\section*{Two-point extrapolation: Schwenke coefficient, effective exponent and shift}

\textbf{Conventions.} The basis sets of one family are labelled by the cardinal number $n$; T stands for $n=3$ and Q for $n=4$. $E_n$ is an energy computed with one fixed method in basis $n$, $E_\infty$ is its basis-set limit, $R_n=E_n-E_\infty$ is the residual, and $\hat E$ is an estimate of $E_\infty$. A pair consists of two cardinal numbers $X>Y>0$, so the TQ pair is $Y=3$, $X=4$. Throughout,
\begin{equation}
\Delta=E_X-E_Y,\qquad L=\ln\frac{X}{Y}>0 .
\end{equation}

\subsection*{Problem 1: the Schwenke coefficient}

For a fixed pair, a two-point rule is a function $\hat E=G(E_Y,E_X)$. Require that it commute with a change of the energy zero and with multiplication of all energies by a common factor:
\begin{equation}\label{eq:axioms}
G(u+c,v+c)=G(u,v)+c,\qquad G(\lambda u,\lambda v)=\lambda\,G(u,v)
\end{equation}
for all real $u,v,c,\lambda$. Show that one number fixes the rule.

\textbf{Solution.} Use the first condition with $c=-E_Y$, then the second with $\lambda=\Delta$:
\begin{equation}
G(E_Y,E_X)=E_Y+G(0,\Delta)=E_Y+\Delta\,G(0,1).
\end{equation}
With $F=G(0,1)$,
\begin{equation}\label{eq:schwenke}
\hat E=E_Y+F\,(E_X-E_Y)=E_X+(F-1)\,\Delta .
\end{equation}
Conversely, \eqref{eq:schwenke} satisfies \eqref{eq:axioms} for every real $F$. The number $F$ is the Schwenke coefficient of the pair; in this convention the step $F\Delta$ starts from the smaller basis. For $\Delta\neq0$ and $F>1$ the estimate lies beyond $E_X$, in the direction of the step from $E_Y$ to $E_X$.

\subsection*{Problem 2: the residual ratio}

(a) Fit the form $E_n=\hat E+A f(n)$ to the pair, with $\hat E$ and $A$ unknown and $f$ a prescribed function obeying $f(Y)>f(X)>0$. Find $F$.

(b) For a sequence with known limit and $\Delta\neq0$, find the coefficient $F^*$ that returns $E_\infty$, and the error made with another $F$.

\textbf{Solution.} (a) Subtracting the two equations gives
\begin{equation}\label{eq:amp}
A=-\frac{\Delta}{f(Y)-f(X)},\qquad
\hat E=E_Y-Af(Y)=E_Y+\frac{f(Y)}{f(Y)-f(X)}\,\Delta .
\end{equation}
This has the form \eqref{eq:schwenke}. With the ratio $\rho=f(Y)/f(X)>1$,
\begin{equation}\label{eq:rho}
F=\frac{\rho}{\rho-1},\qquad \rho=\frac{F}{F-1}.
\end{equation}
The map $\rho\mapsto F$ takes $(1,\infty)$ one-to-one onto itself and is its own inverse. It is decreasing:
\begin{equation}\label{eq:dF}
\frac{dF}{d\ln\rho}=-\frac{\rho}{(\rho-1)^2}=-F(F-1).
\end{equation}
Hence two functions $f$ give the same estimate for all data if and only if they have the same $\rho$ on the pair.

(b) Set $\hat E=E_\infty$ in \eqref{eq:schwenke} and use $\Delta=R_X-R_Y$:
\begin{equation}\label{eq:star}
F^*=\frac{E_\infty-E_Y}{\Delta}=\frac{R_Y}{R_Y-R_X},\qquad
\hat E-E_\infty=(F-F^*)\,\Delta .
\end{equation}
For $R_X\neq0$ we have $F^*-1=1/(R_Y/R_X-1)$. So $F^*>1$ means that the two residuals have the same sign and $|R_X|<|R_Y|$.

\subsection*{Problem 3: the effective exponent}

Take $f(n)=n^{-\alpha}$ with $\alpha>0$. Find the exponent that reproduces a given $F>1$, and the sensitivity of $F$ to it.

\textbf{Solution.} Here $\rho=(X/Y)^\alpha$, that is $\ln\rho=\alpha L$. By \eqref{eq:rho},
\begin{equation}\label{eq:alpha}
F=\frac{X^\alpha}{X^\alpha-Y^\alpha},\qquad
\alpha=\frac{\ln[F/(F-1)]}{\ln(X/Y)} .
\end{equation}
As $\alpha$ runs from $0$ to $\infty$, $\rho$ rises from $1$ to $\infty$ and $F$ falls from $\infty$ to $1$. Each $F>1$ therefore has one effective exponent $\alpha>0$, and $F\le1$ has none. From \eqref{eq:dF},
\begin{equation}\label{eq:dalpha}
\frac{dF}{d\alpha}=-F(F-1)\,L<0 .
\end{equation}
A larger exponent gives a smaller correction $|\hat E-E_X|=(F-1)|\Delta|$.

\subsection*{Problem 4: the shift, and the equivalence}

Fix a power $p>0$ and take $f(n)=(n+a)^{-p}$ with $a>-Y$.

(a) Find the shift $a_p$ that reproduces a given $F>1$, and the sensitivity of $F$ to it.

(b) Relate coefficient, exponent and shift for the shifted cubic, $p=3$.

\textbf{Solution.} (a) The restriction $a>-Y$ makes $Y+a$ and $X+a$ positive. Taking the positive $p$-th root of $\rho$ gives
\begin{equation}\label{eq:r}
\frac{X+a}{Y+a}=r,\qquad r=\left(\frac{F}{F-1}\right)^{1/p}>1 .
\end{equation}
The equation $X+a=r(Y+a)$ is linear in $a$, with the solution
\begin{equation}\label{eq:shift}
a_p=\frac{X-rY}{r-1}=\frac{X-Y}{r-1}-Y .
\end{equation}
The second form shows that $a_p>-Y$, as required. As $a$ runs from $-Y$ to $\infty$, $r$ falls from $\infty$ to $1$ and $F$ rises from $1$ to $\infty$. Each $F>1$ therefore has one admissible shift for each $p$, and $F\le1$ has none. Differentiate $\ln\rho=p\ln(X+a)-p\ln(Y+a)$ and use \eqref{eq:dF}:
\begin{equation}\label{eq:da}
\frac{dF}{da}=\frac{p\,F(F-1)(X-Y)}{(X+a)(Y+a)}>0 .
\end{equation}

(b) By Problem 2, equal $\rho$ means equal estimates. For a fixed pair $X>Y>0$, a rule obeying \eqref{eq:axioms} with $F>1$, the power law $n^{-\alpha}$ and the shifted cubic $(n+a_3)^{-3}$ thus give the same $\hat E$ for all data if and only if
\begin{equation}\label{eq:equiv}
\boxed{\;\frac{F}{F-1}=\left(\frac{X}{Y}\right)^{\alpha}=\left(\frac{X+a_3}{Y+a_3}\right)^{3}\;}
\end{equation}
Any one of $F$, $\alpha$, $a_3$ determines the other two through \eqref{eq:alpha} and \eqref{eq:shift}. The ratio $(X+a)/(Y+a)$ decreases with $a$ and equals $X/Y$ at $a=0$. Hence $a_3<0$ corresponds to $\alpha>3$, $a_3=0$ to $\alpha=3$, and $a_3>0$ to $\alpha<3$.

\subsection*{Problem 5: conversion table for the TQ pair}

Convert the form $(n+\frac12)^{-4}$ into a coefficient, an exponent and a cubic shift for the TQ pair. Do the same for $n^{-4}$, $n^{-3}$, $(n+1)^{-3}$ and the rule $F=\frac32$, and list the quartic shifts too.

\textbf{Solution.} For $(n+\frac12)^{-4}$ the ratio is $\rho=(9/7)^4=2.7326$. Then
\begin{equation}\label{eq:tq}
F=\frac{9^4}{9^4-7^4}=1.577,\qquad
\alpha=\frac{4\ln(9/7)}{\ln(4/3)}=3.494 .
\end{equation}
For the shifted cubic, $r=(9/7)^{4/3}=1.3981$ and
\begin{equation}\label{eq:tqshift}
a_3=\frac{4-3r}{r-1}=-0.488 .
\end{equation}
The other rules follow in the same way from their ratios $\rho$.

\begin{center}
\begin{tabular}{lccccc}
\hline
rule & $\rho$ & $F$ & $\alpha$ & $a_3$ & $a_4$\\
\hline
$n^{-4}$ & $(4/3)^4$ & $1.463$ & $4$ & $-0.861$ & $0$\\
$F=\frac32$ & $3$ & $\frac32$ & $3.819$ & $-0.739$ & $0.164$\\
$(n+\frac12)^{-4}$ & $(9/7)^4$ & $1.577$ & $3.494$ & $-0.488$ & $\frac12$\\
$n^{-3}$ & $(4/3)^3$ & $1.730$ & $3$ & $0$ & $1.153$\\
$(n+1)^{-3}$ & $(5/4)^3$ & $2.049$ & $2.327$ & $1$ & $2.489$\\
\hline
\end{tabular}
\end{center}

Down the table $F$ rises, $\alpha$ falls and both shifts rise, in agreement with \eqref{eq:dalpha} and \eqref{eq:da}.

The plot below shows $\alpha$, $a_3$ and $a_4$ as functions of $F$, from \eqref{eq:alpha} and \eqref{eq:shift} with $Y=3$ and $X=4$ held fixed. Any vertical line cuts the three curves at parameters that give the same estimate for all data on this pair. The two marked lines are $(n+\frac12)^{-4}$ at $F=1.577$ and $n^{-3}$ at $F=1.730$; on the second, $\alpha$ passes through $3$ and $a_3$ changes sign.

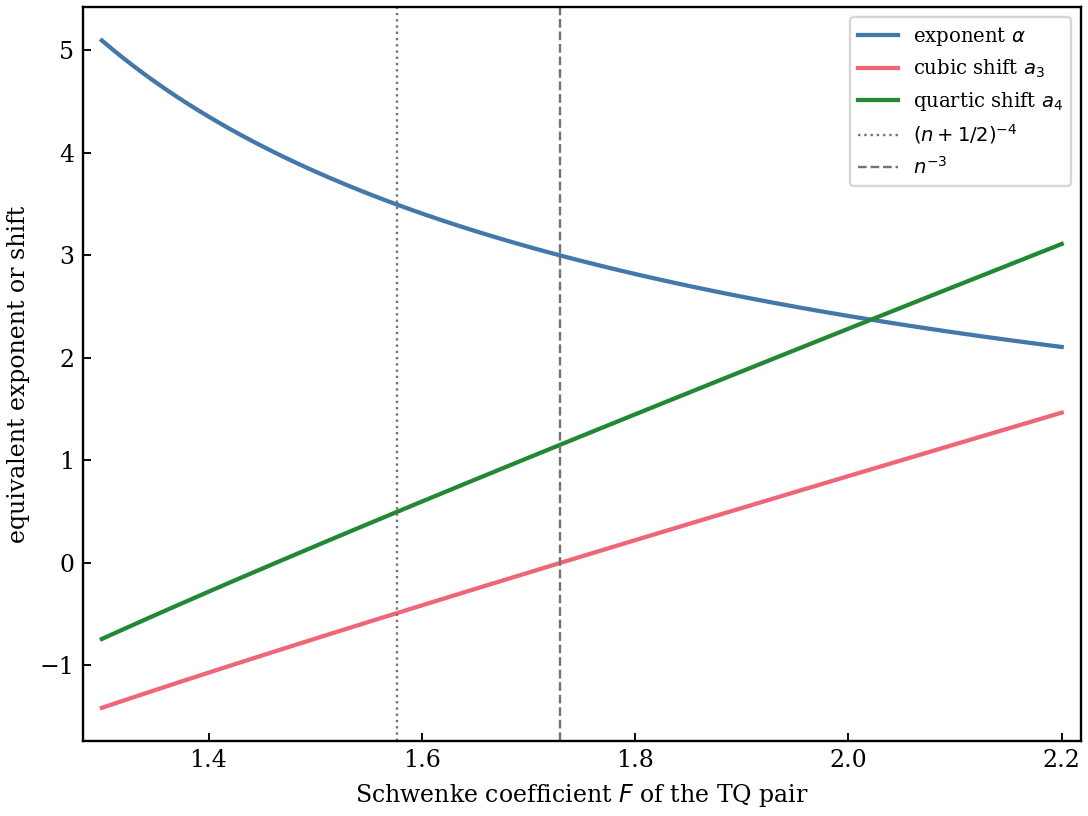

\subsection*{Problem 6: the equivalence belongs to one pair}

(a) Convert $(n+\frac12)^{-4}$ for consecutive pairs $X=Y+1$, and find $\alpha$ and $a_3$ for large $m=(X+Y)/2$.

(b) Three forms are equivalent on the TQ pair by \eqref{eq:tq} and \eqref{eq:tqshift}. What does each predict for $E_5$?

\textbf{Solution.} (a) With $X=m+\frac12$ and $Y=m-\frac12$ the ratio is $\rho=(1+1/m)^4$. Equations \eqref{eq:rho}, \eqref{eq:alpha} and \eqref{eq:shift} give:

\begin{center}
\begin{tabular}{cccc}
\hline
$(Y,X)$ & $F$ & $\alpha$ & $a_3$\\
\hline
$(2,3)$ & $1.352$ & $3.319$ & $-0.234$\\
$(3,4)$ & $1.577$ & $3.494$ & $-0.488$\\
$(4,5)$ & $1.812$ & $3.597$ & $-0.740$\\
$(5,6)$ & $2.052$ & $3.665$ & $-0.992$\\
\hline
\end{tabular}
\end{center}

For large $m$, $\ln\rho=4/m-2/m^2+O(m^{-3})$ and $L=1/m+O(m^{-3})$. For the shift use $1/(e^x-1)=1/x-\frac12+O(x)$ with $x=\frac13\ln\rho$, so that $1/x=\frac34(m+\frac12)+O(m^{-1})$. Then
\begin{equation}
\alpha=4-\frac{2}{m}+O(m^{-2}),\qquad
a_3=-\frac{m}{4}+\frac38+O(m^{-1}).
\end{equation}
The exponent tends to $4$, while the cubic shift decreases without bound. Neither a single exponent nor a single cubic shift reproduces $(n+\frac12)^{-4}$ on all pairs.

(b) By \eqref{eq:schwenke}, $Af(X)=E_X-\hat E=-(F-1)\Delta$. At a third cardinal number $Z>X$ the fitted form therefore predicts
\begin{equation}
\frac{E_Z-E_X}{\Delta}=(F-1)\left[1-\frac{f(Z)}{f(X)}\right].
\end{equation}
For $Z=5$ this ratio is $0.3185$ for $(n+\frac12)^{-4}$, $0.3125$ for the power law and $0.3050$ for the shifted cubic. For $\Delta\neq0$ the three curves share $E_3$, $E_4$ and the limit, and they differ at $n=5$.

\subsection*{Problem 7: a sequence with a known limit}

Assume a partial-wave model in which the step from basis $l-1$ to basis $l$ adds the energy $-C(l+\frac12)^{-4}$, with $C>0$. Find the residual for large $n$. Then find $F^*$, $\alpha$ and $a_3$ for the TQ pair.

\textbf{Solution.} The residual is minus the sum of the missing increments. With $\sum_{l\ge0}(l+\frac12)^{-4}=\pi^4/6$,
\begin{equation}\label{eq:tail}
\frac{R_n}{C}=\sum_{l=n+1}^{\infty}\left(l+\tfrac12\right)^{-4}
=\frac{\pi^4}{6}-\sum_{l=0}^{n}\left(l+\tfrac12\right)^{-4}.
\end{equation}
Expand $t^{-4}$ about the midpoint of the interval $[l,l+1]$:
\begin{equation}
\int_l^{l+1}t^{-4}\,dt=\left(l+\tfrac12\right)^{-4}+\tfrac56\left(l+\tfrac12\right)^{-6}+O(l^{-8}).
\end{equation}
Sum over $l>n$. The left side gives $\frac13(n+1)^{-3}$. By the same midpoint expansion, the sixth powers sum to $\frac15(n+1)^{-5}+O(n^{-7})$. Hence
\begin{equation}
\frac{R_n}{C}=\frac{1}{3(n+1)^3}-\frac{1}{6(n+1)^5}+O(n^{-7}).
\end{equation}
Increments of the form $(l+\frac12)^{-4}$ thus leave a residual whose leading term is a shifted cubic with $a=1$.

For the TQ pair, \eqref{eq:tail} gives $R_3/R_4=1.933$, independent of $C$. From \eqref{eq:star}, \eqref{eq:alpha} and \eqref{eq:shift},
\begin{equation}
F^*=2.072,\qquad \alpha=2.290,\qquad a_3=1.072.
\end{equation}
A rule with coefficient $F$ recovers the fraction
\begin{equation}
\frac{\hat E-E_X}{E_\infty-E_X}=\frac{F-1}{F^*-1}
\end{equation}
of the energy missing from the larger basis. In this model the fraction is $0.978$ for $f=(n+1)^{-3}$ and $0.538$ for $f=(n+\frac12)^{-4}$.

\subsection*{Problem 8: energy differences}

Let $W_n=\sum_i\nu_iE_{i,n}$ be a combination of the energies of species $i$, with fixed stoichiometric numbers $\nu_i$. Species $i$ has the step $\Delta_i$ and is extrapolated with the coefficient $F_i$. Suppose $\Delta_W=\sum_i\nu_i\Delta_i\neq0$. Which coefficient $F_W$ acts on $W$?

\textbf{Solution.} Apply \eqref{eq:schwenke} to each species and add:
\begin{equation}\label{eq:FW}
\hat W=W_Y+\sum_i\nu_iF_i\Delta_i=W_Y+F_W\Delta_W,\qquad
F_W=\sum_i\kappa_iF_i,\qquad \kappa_i=\frac{\nu_i\Delta_i}{\Delta_W}.
\end{equation}
The weights obey $\sum_i\kappa_i=1$. A common coefficient $F$ therefore gives $F_W=F$: extrapolating the species and then combining them equals extrapolating $W_n$ directly. By \eqref{eq:equiv} this still holds if the species are treated with different but equivalent forms.

If one species $k$ has the coefficient $F+\delta$ and all others have $F$, then
\begin{equation}\label{eq:mismatch}
F_W=F+\kappa_k\delta .
\end{equation}
When the steps of the species cancel so far that $|\Delta_W|<|\nu_k\Delta_k|$, we have $|\kappa_k|>1$ and the mismatch $\delta$ is amplified. $F_W$ can then fall below $1$ although every $F_i$ exceeds $1$.

\subsection*{Problem 9: core-valence TQ pair for a model of SiO}

Define the core-valence energy of a species as its correlation energy with core and valence electrons correlated, minus its correlation energy with the core frozen, both in the same core-valence basis. Its contribution to the dissociation energy of SiO is
\begin{equation}
W_n=E_{\mathrm{Si},n}+E_{\mathrm{O},n}-E_{\mathrm{SiO},n},
\end{equation}
so that positive $W$ strengthens the bond. The six core-valence energies below are assumed round parameters of a model, and all results that follow are the model's.

\begin{center}
\begin{tabular}{lcc}
\hline
model species & $E_3$ (eV) & $E_4$ (eV)\\
\hline
Si & $-7.60$ & $-8.40$\\
O & $-1.40$ & $-1.55$\\
SiO & $-9.03$ & $-9.99$\\
\hline
\end{tabular}
\end{center}

(a) Extrapolate with $(n+\frac12)^{-4}$, and repeat with the equivalent power law and shifted cubic. Compare with $n^{-3}$.

(b) Replace the effective exponent by $\frac72$, first for all species and then for the molecule alone. Then use $n^{-4}$ for the molecule alone.

(c) Assume a reference limit $W_\infty=48$ meV with a tolerance of $\pm1$ meV. Find the coefficient, exponent and cubic shift calibrated to it.

\textbf{Solution.} (a) With $F=1.577$ from \eqref{eq:tq}, the estimates are $-8.8617$ eV for Si, $-1.6366$ eV for O and $-10.5441$ eV for SiO. The differences are $W_3=30.0$ meV and $W_4=40.0$ meV, so $\Delta_W=10.0$ meV. By Problem 8, combining the three estimates and extrapolating $W_n$ directly give the same value,
\begin{equation}
\hat W=W_3+F\Delta_W=45.77\ \mathrm{meV}.
\end{equation}
Fitting $W_n=\hat W+Af(n)$ by \eqref{eq:amp} with each of the three forms gives three amplitudes and one limit:

\begin{center}
\begin{tabular}{llcc}
\hline
$f(n)$ & parameter & $A$ (eV) & $\hat W$ (meV)\\
\hline
$(n+a_4)^{-4}$ & $a_4=\frac12$ & $-2.367$ & $45.77$\\
$n^{-\alpha}$ & $\alpha=3.494$ & $-0.733$ & $45.77$\\
$(n+a_3)^{-3}$ & $a_3=-0.488$ & $-0.250$ & $45.77$\\
\hline
\end{tabular}
\end{center}

The unshifted cubic has a different coefficient, $F=1.730$, and gives $47.30$ meV. This is higher by $1.53$ meV, the difference of the two coefficients times $\Delta_W$.

(b) By \eqref{eq:alpha}, $\alpha=\frac72$ changes $F$ by $\delta=-0.00148$. Used for all species, it changes $\hat W$ by $\delta\,\Delta_W=-0.015$ meV. The molecule has $\nu=-1$ and the step $-0.96$ eV, so its weight in \eqref{eq:FW} is $\kappa_{\mathrm{SiO}}=96.0$. Used for the molecule alone, the same exponent changes $\hat W$ by $\kappa_{\mathrm{SiO}}\,\delta\,\Delta_W=-1.42$ meV.

With $n^{-4}$ for the molecule and $(n+\frac12)^{-4}$ for the atoms, $\delta=-0.1143$. Equation \eqref{eq:mismatch} gives $F_W=-9.40$ and $\hat W=-64.0$ meV. The estimate is negative although $0<W_3<W_4$. Since $F_W<1$, no positive exponent and no admissible shift applied to $W_n$ reproduces it.

(c) Equations \eqref{eq:star}, \eqref{eq:alpha} and \eqref{eq:shift} give
\begin{equation}
F^*=\frac{W_\infty-W_3}{\Delta_W}=1.80,\qquad
\alpha=2.82,\qquad a_3=0.22.
\end{equation}
The conversions are monotonic, so the ends of the tolerance interval map to the ends of the parameter intervals:
\begin{equation}
1.70\le F^*\le 1.90,\qquad
2.60\le\alpha\le 3.08,\qquad
-0.09\le a_3\le 0.54.
\end{equation}
By \eqref{eq:equiv} these three intervals describe one set of TQ rules. The form $n^{-3}$ lies inside it and misses the model's reference by $-0.70$ meV. The form $(n+\frac12)^{-4}$, equivalently $F=1.577$, $\alpha=3.49$ or $a_3=-0.488$, lies outside it and misses the reference by $-2.23$ meV.